# Figure-of-merit ceiling of an LC oscillator: one mode, class C

## Result

$$
\mathrm{FoM}\equiv\frac{(f_0/\Delta f)^2}{\mathcal L(\Delta f)\,P_{dc}/(1\,\mathrm{mW})}=\frac{2\,\eta\,Q^2\,(1\,\mathrm{mW})}{F\,k_BT}
$$

- $\eta=P_t/P_{dc}$: power delivered to the tank over dc power.
- $F$: phase diffusion from all noise over that from the tank loss alone.
- $\mathcal L=S_\psi/2$, with $S_\psi(\Delta f)$ the one-sided spectrum of the phase deviation $\psi$. Unit of $\mathcal L$: 1/Hz. FoM therefore carries the unit Hz; its decibel value refers to 1 Hz.

## Model

One resonant mode: $L_t$, $C$ and $R$ in parallel between the supply $V_{DD}$ and the drain of one transistor.

- Tank voltage: $v=V_{DD}-v_D=A\cos\theta$, $\theta=2\pi f_0t+\psi$, with $f_0=1/(2\pi\sqrt{L_tC})$ and $Q=2\pi f_0RC$.
- Transistor current, with a lossless and noiseless copy of $v$ at the gate:

$$
i(\theta)=\begin{cases} gA(\cos\theta-\cos\varphi), & |\theta|<\varphi\\ 0, & \varphi\le|\theta|\le\pi\end{cases}
$$

- $\varphi$ is the conduction half-angle. Class A: $\varphi=\pi$. Class B: $\varphi=\pi/2$. Class C: $\varphi<\pi/2$.
- A noiseless bias control holds $A$ and $\varphi$. Drain voltage stays non-negative: $A\le V_{DD}$.
- White noise currents, two-sided intensity $2k_BT\,G(\theta)$, $G=1/R+\gamma g_m(\theta)$, where $g_m=g$ during conduction and 0 otherwise.
- Premises: sinusoidal $v$, small phase kicks, phase equation averaged over a cycle, no flicker noise.

## Step 1: power

Mean current and fundamental amplitude:

$$
I_0=\frac{gA}{\pi}(\sin\varphi-\varphi\cos\varphi),\qquad
I_1=\frac{gA}{\pi}(\varphi-\sin\varphi\cos\varphi)
$$

Steady amplitude: $AI_1/2=A^2/(2R)$, so $I_1=A/R$ and

$$
gR\,(\varphi-\sin\varphi\cos\varphi)=\pi .
$$

With $P_{dc}=V_{DD}I_0$ and $P_t=AI_1/2$,

$$
\eta=\frac{A}{V_{DD}}\,s(\varphi),\qquad
s(\varphi)=\frac{I_1}{2I_0}=\frac{\varphi-\sin\varphi\cos\varphi}{2(\sin\varphi-\varphi\cos\varphi)} .
$$

## Step 2: phase diffusion

A charge $\delta q$ shifts $v$ by $\delta q/C$ at fixed inductor current. In the plane with coordinates $A\cos\theta$ and $A\sin\theta$ the angle then changes by

$$
\delta\psi=-\frac{\sin\theta}{CA}\,\delta q .
$$

The current $i(\theta)$ is even in $\theta$, so its own mean kick vanishes over a cycle. The noise gives a variance growing at the rate

$$
D=\frac{2k_BT}{C^2A^2}\,\frac1{2\pi}\int_{-\pi}^{\pi}G\sin^2\theta\,d\theta=\frac{F\,k_BT}{RC^2A^2},
$$

$$
F=1+\frac{\gamma R}{\pi}\int_{-\varphi}^{\varphi}g\sin^2\theta\,d\theta
=1+\frac{\gamma gR}{\pi}(\varphi-\sin\varphi\cos\varphi)=1+\gamma .
$$

The last equality is the amplitude condition of Step 1. The angle $\varphi$ cancels: narrower pulses leave $F$ unchanged.

## Step 3: spectrum

The rate $\dot\psi$ is white with one-sided density $2D$. Hence

$$
S_\psi=\frac{2D}{(2\pi\Delta f)^2},\qquad \mathcal L=\frac{D}{4\pi^2\Delta f^2}.
$$

Check of the factor: the variance accumulated in a time $\tau$ is

$$
\int_0^\infty 4\sin^2(\pi f\tau)\,S_\psi(f)\,df=\frac{2D\tau}{\pi}\int_0^\infty\frac{\sin^2x}{x^2}\,dx=D\tau .
$$

Insert $1/C=2\pi f_0R/Q$ and $A^2=2RP_t$:

$$
\mathcal L=\frac{F\,k_BT}{2Q^2P_t}\left(\frac{f_0}{\Delta f}\right)^2 .
$$

Put $P_t=\eta P_{dc}$ into the definition of FoM. The stated result follows, and for this model

$$
\mathrm{FoM}=\frac{2Q^2(1\,\mathrm{mW})}{(1+\gamma)k_BT}\,\frac{A}{V_{DD}}\,s(\varphi).
$$

## Numbers: class C at $\varphi=\pi/3$

Given: $T$ = 300 K, $f_0$ = 5 GHz, $\Delta f$ = 1 MHz.

Assumed model parameters: $C$ = 1 pF, $Q$ = 15, $\gamma$ = 0.8, $V_{DD}$ = 1 V, $A$ = 0.9 V.

Closed form of the current factor:

$$
s(\pi/3)=\frac{4\pi-3\sqrt3}{4(3\sqrt3-\pi)}
$$

- $s$ = 0.897, $\eta$ = 0.807, $F$ = 1.80.
- $R$ = 477 Ω, $I_1$ = 1.88 mA, $I_0$ = 1.05 mA.
- $P_t$ = 0.848 mW, $P_{dc}$ = 1.05 mW.
- $\mathcal L$ = -123.1 dBc/Hz.
- FoM from $\mathcal L$ and $P_{dc}$: 196.88 dB.

## Comparison with the general statement

In decibels the general formula has three terms:

$$
\mathrm{FoM_{dB}}=K_T+20\log_{10}Q+10\log_{10}\frac{\eta}{F},\qquad
K_T=10\log_{10}\frac{2\,(1\,\mathrm{mW})}{k_BT\,(1\,\mathrm{Hz})}
$$

| Term | Value (dB) |
|---|---|
| $K_T$ at 300 K | 176.84 |
| $20\log_{10}Q$ | 23.52 |
| $10\log_{10}(\eta/F)$ | -3.48 |
| Sum | 196.88 |

The sum equals the model's FoM.

Effect of the conduction angle at the same $Q$, $\gamma$ and $A/V_{DD}$:

| $\varphi$ | $s$ | Peak current over $I_1$ | FoM (dB) |
|---|---|---|---|
| $\pi$ | 0.500 | 2 | 194.34 |
| $\pi/2$ | 0.785 | 2 | 196.30 |
| $\pi/3$ | 0.897 | 2.56 | 196.88 |
| $\pi/6$ | 0.973 | 4.65 | 197.23 |

Going from $\pi/2$ to $\pi/3$ gains 0.58 dB. With $F$ fixed, the whole gain comes from $\eta$.

## Ceiling

For any non-negative pulse shape, even in $\theta$ and of non-zero width,

$$
\frac{I_1}{2I_0}=\frac{\int_{-\pi}^{\pi} i\cos\theta\,d\theta}{\int_{-\pi}^{\pi} i\,d\theta}<1,
$$

because $\cos\theta<1$ away from $\theta=0$. With $A\le V_{DD}$ this gives $\eta<1$, hence

$$
\mathrm{FoM}<\frac{2Q^2(1\,\mathrm{mW})}{F\,k_BT}.
$$

For the assumed $Q$ and $\gamma$ the bound is 197.81 dB.

The model approaches it for $A=V_{DD}$ and $\varphi\to0$, where $s\to1$. The price is the peak current:

$$
\frac{i(0)}{I_1}=\frac{\pi(1-\cos\varphi)}{\varphi-\sin\varphi\cos\varphi}\;\to\;\frac{3\pi}{4\varphi}\qquad(\varphi\to0).
$$

It diverges at fixed $I_1$, so no pulse of finite height reaches the bound.

Both curves rise as the conduction angle narrows, but only the one for $A=V_{DD}$ tends to the bound; the one for $A$ = 0.9 V levels off below it. Plotted is the model's FoM against $\varphi/\pi$ at fixed $Q$ = 15, $\gamma$ = 0.8, $V_{DD}$ = 1 V and $T$ = 300 K.

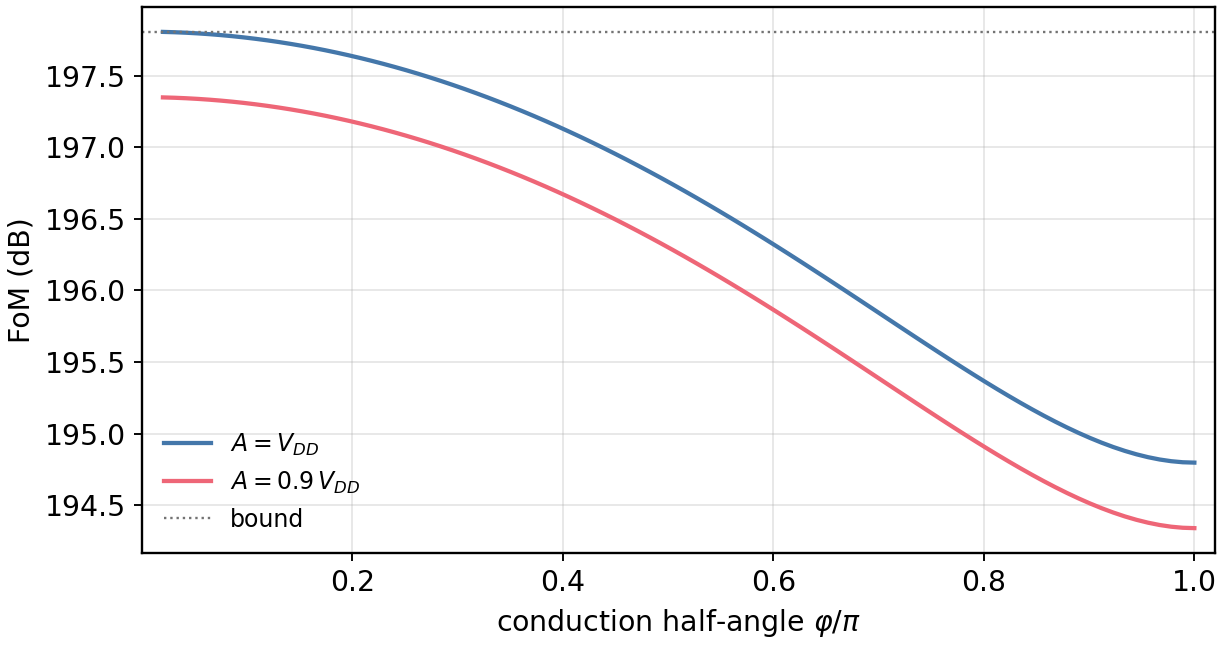

Since $\gamma\ge0$ gives $F\ge1$, the limit for a noiseless transistor is $2Q^2(1\,\mathrm{mW})/(k_BT)$: temperature and tank quality alone set it.